Orientation dependence of solid-phase epitaxy from {111} ledges

STATEMENT

Let an amorphous layer crystallise on a cubic crystal of the diamond structure, solely by the motion of ledges along {111} terraces at speed u. An interface tilted by θ from the nearest {111} plane then advances along its own normal at

v = u sin θ.   (1)

For an interface (hkl), with Miller indices referred to the cubic axes,

v(hkl) = u √[1 − (|h| + |k| + |l|)² / (3(h² + k² + l²))].   (2)

In particular

v(001) = u √(2/3),  v(011) = u/√3,  v(111) = 0,  v(001)/v(011) = √2.   (3)

Among all orientations, {001} has the largest rate and {111} alone has zero rate.

PREMISES AND CONVENTIONS

P1. The interface is flat on average and laterally unbounded. Its unit normal n points from the crystal into the amorphous phase. The rate v is the displacement of the mean interface along n per unit time, measured in the frame of the crystal.

P2. On the scale of ledges the interface is a staircase. Its terraces are {111} planes of the family nearest to the mean interface, with unit normal m pointing into the amorphous phase. The angle between n and m is θ.

P3. The ledges are straight and parallel, have equal height h measured along m, and have equal spacing d measured along the terrace.

P4. Every ledge moves within its terrace plane, perpendicular to its own line and towards the amorphous phase, at the same speed u. This speed depends neither on the ledge direction nor on d, and it is constant in time.

P5. No atoms join the crystal on the terraces between ledges, and no new ledges nucleate there.

If several {111} families are equally near, they share the same θ. Equation (1) then gives the same rate whichever of them supplies the terraces.

PROOF OF EQUATION (1)

Step 1: geometry of the staircase. For θ > 0, let t be the unit vector in the terrace plane for which

n = m cos θ + t sin θ.

Let x run along t and z along m. The crystal surface descends by h over each distance d along +x, so its mean slope is dz/dx = −h/d. The outward normal of a surface with this slope is parallel to (h/d) t + m. Comparison with n gives

tan θ = h/d.   (4)

The riser of each ledge faces +t, so a ledge that advances into the amorphous phase moves along +t.

Step 2: growth along the terrace normal. In a time τ a ledge moves by uτ and adds a slab of height h. Per unit length of ledge, the added volume is huτ. One ledge serves a terrace-plane area d per unit length of ledge. The mean surface therefore rises along m by

s = huτ/d = uτ tan θ.   (5)

By P5 there is no other contribution. By P4 all ledges keep their distances from one another, so d and θ stay constant and the rise remains proportional to time.

Step 3: growth along the interface normal. Displacing a plane by s along m moves it along its own normal by s (m·n) = s cos θ. Hence

v = (s/τ) cos θ = u tan θ cos θ = u sin θ.

The height h and the spacing d have cancelled.

Step 4: the case θ = 0. Equation (4) then gives h/d = 0, so the surface has no ledges. By P5 nothing else adds material, and v = 0. This agrees with equation (1) and completes its proof.

The same result follows from the motion of the staircase as a whole. All ledges have the velocity ut, so the entire profile is translated rigidly by utτ. The normal displacement of its mean plane is uτ (t·n) = uτ sin θ.

PROOF OF EQUATION (2)

Write n = (n₁, n₂, n₃) with n₁² + n₂² + n₃² = 1. The eight unit normals of the {111} planes are (±1, ±1, ±1)/√3, with all combinations of signs. The nearest plane has the smallest angle to n and hence the largest cosine. The cosine is largest when each sign matches that of the corresponding component of n, so

cos θ = (|n₁| + |n₂| + |n₃|)/√3.   (6)

A component equal to zero permits either sign and produces a tie. In a cubic crystal the normal of (hkl) is parallel to the vector (h, k, l). Therefore

cos² θ = (|h| + |k| + |l|)² / (3(h² + k² + l²)).

Since 0 ≤ θ ≤ 90°, sin θ = √(1 − cos² θ). Inserting this into equation (1) gives equation (2).

Expanding the squares puts equation (2) into an equivalent form:

v(hkl) = u √{[(|h| − |k|)² + (|k| − |l|)² + (|l| − |h|)²] / (3(h² + k² + l²))}.   (7)

PROOF OF EQUATION (3) AND OF THE EXTREMES

For (001), the sum of the absolute indices is 1 and the sum of their squares is 1. Thus sin² θ = 1 − 1/3 = 2/3, and θ = 54.74°.

For (011), the two sums are both 2. Thus sin² θ = 1 − 4/6 = 1/3, and θ = 35.26°.

For (111), the two sums are both 3. Thus sin² θ = 1 − 9/9 = 0.

Dividing the first rate by the second gives √(2/3)·√3 = √2.

For the extremes, set S = |n₁| + |n₂| + |n₃|. Expansion gives

S² = 1 + 2(|n₁n₂| + |n₂n₃| + |n₃n₁|) ≥ 1,

with equality exactly when two components vanish. The Cauchy–Schwarz inequality gives S² ≤ 3, with equality exactly when the three absolute values are equal. Since v = u √(1 − S²/3), it follows that

0 ≤ v ≤ u √(2/3).

The upper bound is reached on {001} and the lower bound on {111}.

RATES NEAR (111) AND (011)

Near (111). For a small tilt in radians, sin θ/θ tends to 1, so v/θ tends to u. The rate therefore rises linearly from zero with the tilt. The reason is visible in equation (4): the number of ledges per unit length along the terrace is 1/d = (tan θ)/h.

From (011) towards (001). Tilt the normal by ε from [011] towards [001], with 0 ≤ ε ≤ 45°. One component remains zero, and the other two are cos(45° − ε) and sin(45° − ε). Their sum is √2 cos ε, so

v = u √[1 − (2/3) cos² ε] = u √[(1 + 2 sin² ε)/3].   (8)

The rate increases with ε from u/√3 to u √(2/3). Its first derivative vanishes at ε = 0.

From (011) towards (111). Tilt the normal by δ from [011] towards [111], with δ no larger than the angle between these directions. The normal becomes

n = (sin δ, cos δ/√2, cos δ/√2).

The angle to the nearest {111} plane is the (011) value reduced by δ. The subtraction formula for the sine gives

v = u (cos δ − √2 sin δ)/√3.   (9)

The rate decreases with δ, and its initial slope is −u √(2/3) per radian. Reflection of the first cubic axis gives the same decrease for a tilt towards (−111). Along this line of orientations (011) is thus a peak with a kink, whereas along the line towards (001) it is a smooth minimum.

From their common value at (011), the rate falls at once for a tilt towards (111) and reaches zero there, whereas for a tilt towards (001) it starts level and then rises. The curves show v/u from equations (9) and (8) against the tilt angle, δ or ε, up to the 35.26° that separate (011) from (111).

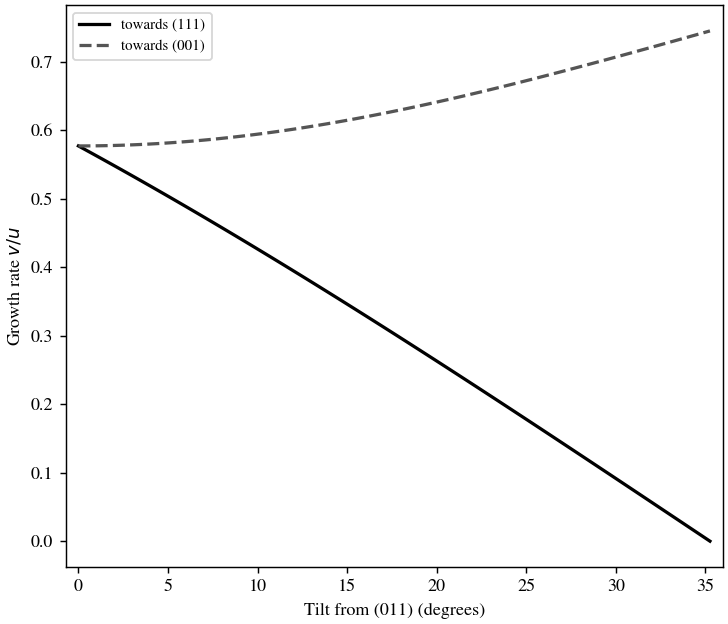

NUMERICAL ILLUSTRATION: AMORPHOUS Si ON Si(011)

An amorphous Si layer of thickness L = 120 nm lies on Si(011), with its interface parallel to the wafer surface. The temperature is held constant. The ledge speed is an assumed model parameter, u = 0.6 nm/s. The two phases are assumed to have the same atomic density, so the interface must advance by L to consume the layer. The times below are results of this model.

Equation (3) gives the regrowth rate

v(011) = u/√3 = 0.346 nm/s.

The layer is consumed after

L/v(011) = √3 L/u = 346.4 s.

With the same L and u, a layer on Si(001) advances at 0.490 nm/s and is consumed after 244.9 s. At that moment the layer on Si(011) still has the amorphous thickness

L(1 − 1/√2) = 35.1 nm.

This remainder does not depend on the assumed u, provided that u is the same on both wafers.

Now let the (011) wafer be miscut by 2°, with L again measured along the interface normal. For a miscut towards (111), equation (9) gives a rate of 0.329 nm/s and a regrowth time of 364.6 s. For the same miscut towards (001), equation (8) gives a time of 346.0 s. The first miscut lengthens the regrowth and the second shortens it, as the kinked peak and the smooth minimum require.